# Does a cooler edge change the charge in a cosine plasma?

With a uniform electron temperature, a plasma with electron density proportional to $\cos kx$ carries a positive space charge. This guide derives its size relative to the electron density, finds where the assumption of a uniform temperature enters, drops it, and follows the correction from the centre to the wall. Cover the text below each **Predict** prompt until you have an answer.

## 1. The plasma and the conventions

The model is a one-dimensional, steady chlorine plasma between walls at $x=\pm l/2$. It is approximated as electropositive: its charged particles are electrons and singly charged positive ions. The electron density is prescribed,

$$n_e(x)=n_0\cos kx,\qquad k=\frac{\pi}{l},$$

so it vanishes at the walls. All formulas refer to the interior, $|x|<l/2$. Three abbreviations keep them short:

$$\theta=kx,\qquad c=\cos\theta=\frac{n_e}{n_0},\qquad s=\sin\theta.$$

The temperature $T$ is in energy units, $T_0$ is its value at the centre, and $e>0$ is the elementary charge. The central electron Debye length $L_0$ is defined by

$$L_0^2=\frac{\varepsilon_0T_0}{e^2n_0}.$$

The electrons have a scalar pressure $p=n_eT$. Their inertia, their friction with other particles and collisional thermal forces are left out, and there is no magnetic force. The pressure gradient then balances the electric force:

$$eE=-\frac{1}{n_e}\frac{dp}{dx}. \tag{1}$$

The ion density is not prescribed. It follows from Poisson's equation,

$$\varepsilon_0\frac{dE}{dx}=e(n_i-n_e). \tag{2}$$

The quantity of interest is the quasineutrality error

$$\Delta=\frac{n_i-n_e}{n_e}.$$

## 2. The isothermal result

**Predict.** Set $T=T_0$ everywhere. In which direction does the field point on the side $x>0$, and does its slope make the plasma positive or negative?

With constant temperature, equation (1) becomes

$$eE=-T_0\frac{1}{n_e}\frac{dn_e}{dx}=T_0k\tan\theta.$$

The field points towards the wall and pushes electrons back to the centre. Its slope is positive:

$$e\frac{dE}{dx}=\frac{T_0k^2}{c^2}.$$

Equation (2) turns this slope into a charge density, and division by $n_e=n_0c$ gives

$$\boxed{\Delta_0=\frac{k^2L_0^2}{\cos^3kx}} \tag{3}$$

Two of the three powers of the cosine come from the slope of the field. The third comes from dividing by the local electron density.

## 3. Where the constant temperature enters

**Predict.** Two steps lead to equation (3): force balance and Poisson's equation. Which one uses the constant temperature?

Poisson's equation contains no temperature. The assumption enters in the force balance, where $T_0$ was taken outside the derivative. If the temperature varies, the product rule gives two terms:

$$eE=-T\frac{1}{n_e}\frac{dn_e}{dx}-\frac{dT}{dx}. \tag{4}$$

The isothermal derivation therefore makes two replacements. It puts $T_0$ for $T$ in the first term, and it deletes the second term. The familiar Boltzmann relation $n_e=n_0\exp(e\phi/T_0)$, with $E=-d\phi/dx$ and $\phi(0)=0$, is the integral of equation (4) after both replacements.

To drop the assumption, a temperature profile is needed. Take the polytropic closure

$$T=T_0\left(\frac{n_e}{n_0}\right)^{\epsilon}=T_0c^{\epsilon},\qquad 0\le\epsilon<1. \tag{5}$$

At $\epsilon=0$ it returns the isothermal model. For $\epsilon>0$ the electrons cool towards the wall. The central temperature $T_0$ stays fixed, so $L_0$ keeps its meaning in every comparison.

## 4. The correction

**Predict.** The electrons are now colder everywhere except at the centre, where $T=T_0$ as before. Does the error at the centre fall, stay the same or rise?

The pressure is $p=n_0T_0c^{1+\epsilon}$. Since $dc/dx=-ks$, equation (1) gives

$$eE=T_0k(1+\epsilon)\,s\,c^{\epsilon-1}. \tag{6}$$

Differentiate once more:

$$e\frac{dE}{dx}=T_0k^2(1+\epsilon)\left[c^\epsilon+(1-\epsilon)s^2c^{\epsilon-2}\right].$$

Take out the factor $c^{\epsilon-2}$ and use $c^2+s^2=1$. The bracket becomes $c^{\epsilon-2}(1-\epsilon s^2)$. Poisson's equation and division by $n_0c$ then give

$$\Delta_\epsilon=k^2L_0^2(1+\epsilon)(1-\epsilon s^2)c^{\epsilon-3}. \tag{7}$$

The ratio to the isothermal error is

$$\frac{\Delta_\epsilon}{\Delta_0}=(1+\epsilon)(1-\epsilon s^2)c^\epsilon. \tag{8}$$

To find the first correction, use $c^\epsilon=1+\epsilon\ln c+\dots$ and collect the terms linear in $\epsilon$. They are $1-s^2+\ln c$, so

$$\boxed{\frac{\Delta_\epsilon}{\Delta_0}=1+\epsilon\left(\cos^2kx+\ln\cos kx\right)+O(\epsilon^2)} \tag{9}$$

At the centre the cosine is 1 and the logarithm is 0. The error there rises by the fraction $\epsilon$, although the central temperature has not changed.

## 5. Why the centre gains charge

**Predict.** Equation (4) contains two changes: a lower temperature multiplying the density gradient, and a new force from the temperature gradient. Which one raises the charge at the centre?

To first order, $T=T_0(1+\epsilon\ln c)$. Treat the two changes separately.

**The temperature gradient.** The new term is $-dT/dx=\epsilon T_0k\tan\theta$. It has the same shape as the isothermal field, so it raises the charge by the same fraction everywhere:

$$+\epsilon.$$

**The lower temperature.** The density-gradient term changes by $\epsilon T_0k\tan\theta\,\ln c$. Its derivative, divided by the isothermal slope $T_0k^2/c^2$, is

$$\epsilon(\ln c-s^2).$$

This contribution is zero at the centre and negative elsewhere. The sum of the two is $\epsilon(c^2+\ln c)$, as in equation (9).

The centre gains charge because of the *curvature* of the temperature profile. The temperature gradient vanishes at $x=0$, but it changes sign there. The force it produces therefore has a slope at that point, and Poisson's equation responds to the slope of the field.

## 6. Where the correction changes sign

**Predict.** The correction is positive at the centre and negative near the wall. At the place where the correction to the local charge vanishes, does the correction to the field vanish too?

The local correction vanishes when $c^2+\ln c=0$. Both terms increase with $c$, so there is one solution. Put $w=2c^2$. The condition becomes $we^w=2$, which defines the Lambert function $W(2)$, and hence

$$c_1=e^{-W(2)/2}=0.653.$$

The field at $x$ depends on all the charge between the centre and $x$, because $E(0)=0$ by symmetry. Dividing equation (6) by the isothermal field gives

$$\frac{E_\epsilon}{E_0}=(1+\epsilon)c^\epsilon=1+\epsilon(1+\ln c)+O(\epsilon^2). \tag{10}$$

This correction vanishes at $c=1/e$, where $e$ is here the base of natural logarithms. That density is lower than $c_1n_0$, so the point lies closer to the wall. Between the centre and $c_1$ the plasma gains charge. Beyond $c_1$ it loses charge, and at $c=1/e$ the loss has cancelled the gain.

## 7. How large it is in the chlorine plasma

The plasma is 15 cm high, and its central density is $n_0=$ 10¹⁷ m⁻³. Two model parameters are assumed: a central electron temperature of 3 eV and a cooling exponent $\epsilon=$ 0.05. The results below belong to this model.

The central Debye length is 40.7 µm, and the isothermal error at the centre is $k^2L_0^2=$ 7.27 × 10⁻⁷.

**Predict.** If the central density were doubled at the same $T_0$ and $\epsilon$, how would the fractional correction at $n_e=n_0/2$ change?

It would not change. Equation (8) contains $c$ and $\epsilon$, but neither $n_0$ nor $l$. Density and height set the size of $\Delta_0$; they do not set its fractional correction at a given $n_e/n_0$.

To find where quasineutrality fails, choose the criterion $\Delta=1$: the ion excess equals the electron density. In the isothermal model this happens at

$$c_0=(kL_0)^{2/3}. \tag{11}$$

The distance $d$ from the nearer wall follows from $c=\sin kd$. The table gives the isothermal error, the first correction from equation (9), and the full fractional change from equation (8).

| $n_e/n_0$ | $d$ (mm) | $\Delta_0$ | First correction (%) | Full change (%) |
|---|---|---|---|---|
| 1 | 75 | 7.27 × 10⁻⁷ | 5 | 5 |
| 1/2 | 25 | 5.82 × 10⁻⁶ | −2.22 | −2.38 |
| 1/10 | 4.78 | 7.27 × 10⁻⁴ | −11.5 | −11.1 |
| $c_0=$ 0.00899 | 0.429 | 1 | −23.6 | −21.2 |

At the last row the correction is larger in magnitude than at the centre, and it has the opposite sign. The local electron temperature there is 2.37 eV.

**Predict.** In the last row the first correction and the full change differ more than they do at the centre. Which part of equation (8) causes this?

It is the factor $c^\epsilon=e^{\epsilon\ln c}$. Its expansion needs $\epsilon|\ln c|\ll1$, and $|\ln c|$ grows without limit as the wall is approached. The next term in equation (9) shows the same thing:

$$\epsilon^2\left[\tfrac12(\ln c)^2+c^2\ln c-s^2\right]. \tag{12}$$

At $c_0$ this term is 2.52 percent of $\Delta_0$. It is positive and slightly larger than the difference between the last two columns, because the sum of the higher terms is negative.

## 8. How far the boundary moves

**Predict.** Near the wall, cooling lowers the error. Does the point $\Delta=1$ move towards the wall or away from it?

A lower error means that the plasma stays quasineutral further out, so the point moves towards the wall. To find the shift, write the new position as $c=c_0(1+\eta)$ with small $\eta$. The isothermal error there is $1-3\eta$ to first order. Multiply it by the correction factor and require $\Delta=1$:

$$(1-3\eta)\left[1+\epsilon(c_0^2+\ln c_0)\right]=1.$$

The linear terms give

$$\eta=\frac{\epsilon}{3}\left(c_0^2+\ln c_0\right). \tag{13}$$

The factor $1/3$ comes from the steep rise of $\Delta_0$: a small displacement makes up for a larger fractional change of the error.

For the chlorine model, $\eta$ is −7.85 percent. The distance of the point from the wall falls from 0.429 mm to 0.396 mm. Solving $\Delta_\epsilon=1$ with the full equation (7) gives 0.396 mm.

## 9. Test your understanding: another temperature profile

Replace the closure (5) by a profile that stays finite at the wall:

$$T=T_0(1-\delta\sin^2kx),\qquad 0<\delta<1.$$

**Predict.** Choose $\delta$ so that both profiles have the same curvature at the centre. Which correction will then agree between the two models, the one at the centre or the one near the wall?

Near the centre, $\ln c\approx-\theta^2/2$ and $s^2\approx\theta^2$. Equal curvature therefore requires $\delta=\epsilon/2$.

Equation (4) now gives

$$eE=T_0k\left[\tan\theta\,(1-\delta s^2)+2\delta sc\right].$$

Differentiate with respect to $x$ and divide by the isothermal slope $T_0k^2/c^2$:

$$\frac{\Delta_\delta}{\Delta_0}=1+\delta\left[-s^2-2s^2c^2+2c^2(c^2-s^2)\right].$$

With $s^2=1-c^2$ this becomes

$$\frac{\Delta_\delta}{\Delta_0}=1+\delta\,(6c^4-3c^2-1). \tag{14}$$

The field is linear in $T$, and this $T$ is linear in $\delta$, so equation (14) has no higher terms.

At the centre the bracket equals 2, and the correction is $2\delta=\epsilon$. This agrees with the polytropic model. At the wall the bracket tends to $-1$, and the correction tends to $-\delta$, which is the fractional temperature drop at the wall. The logarithm is gone.

With $\delta=\epsilon/2$, the correction at $c_0$ is −2.50 percent, compared with the first-order polytropic value of −23.6 percent. The two models agree at the centre because they share a curvature there. They differ at the edge because their edge temperatures differ.

The corrections meet at the centre, but towards the wall both polytropic curves keep falling while the one for the finite edge temperature levels off. Plotted is the fractional change of the quasineutrality error against $n_e/n_0$, with $\epsilon=$ 0.05 and $\delta=\epsilon/2$ held fixed. The vertical line marks $c_0$, where the isothermal error reaches 1.

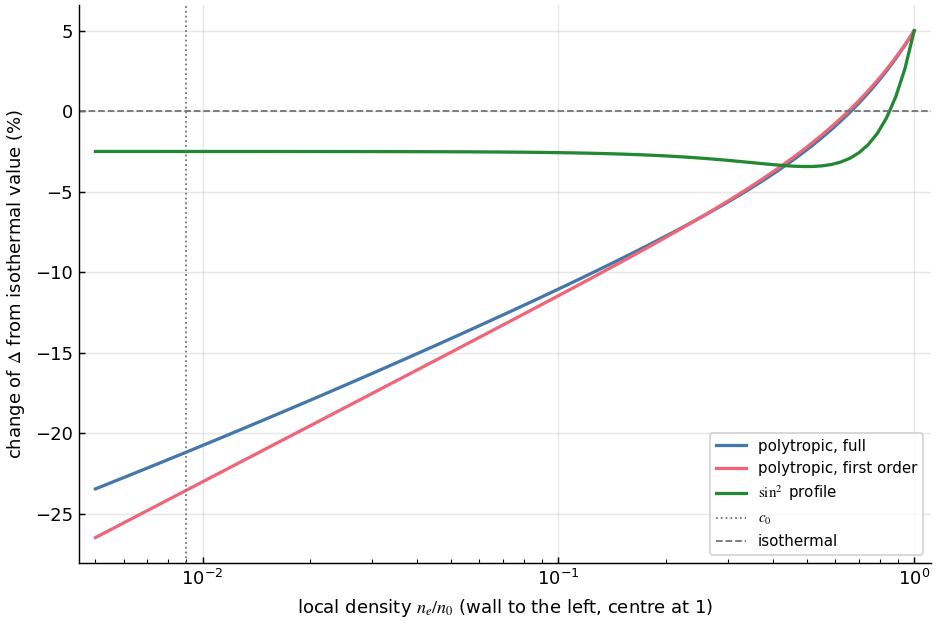

In both models the correction at the centre comes from the curvature of the temperature profile. Towards the wall the powers of $c$ in equations (9) and (14) tend to zero. What remains to first order is the fractional change of the local temperature: $\epsilon\ln c$ in the polytropic model and $-\delta$ in the other.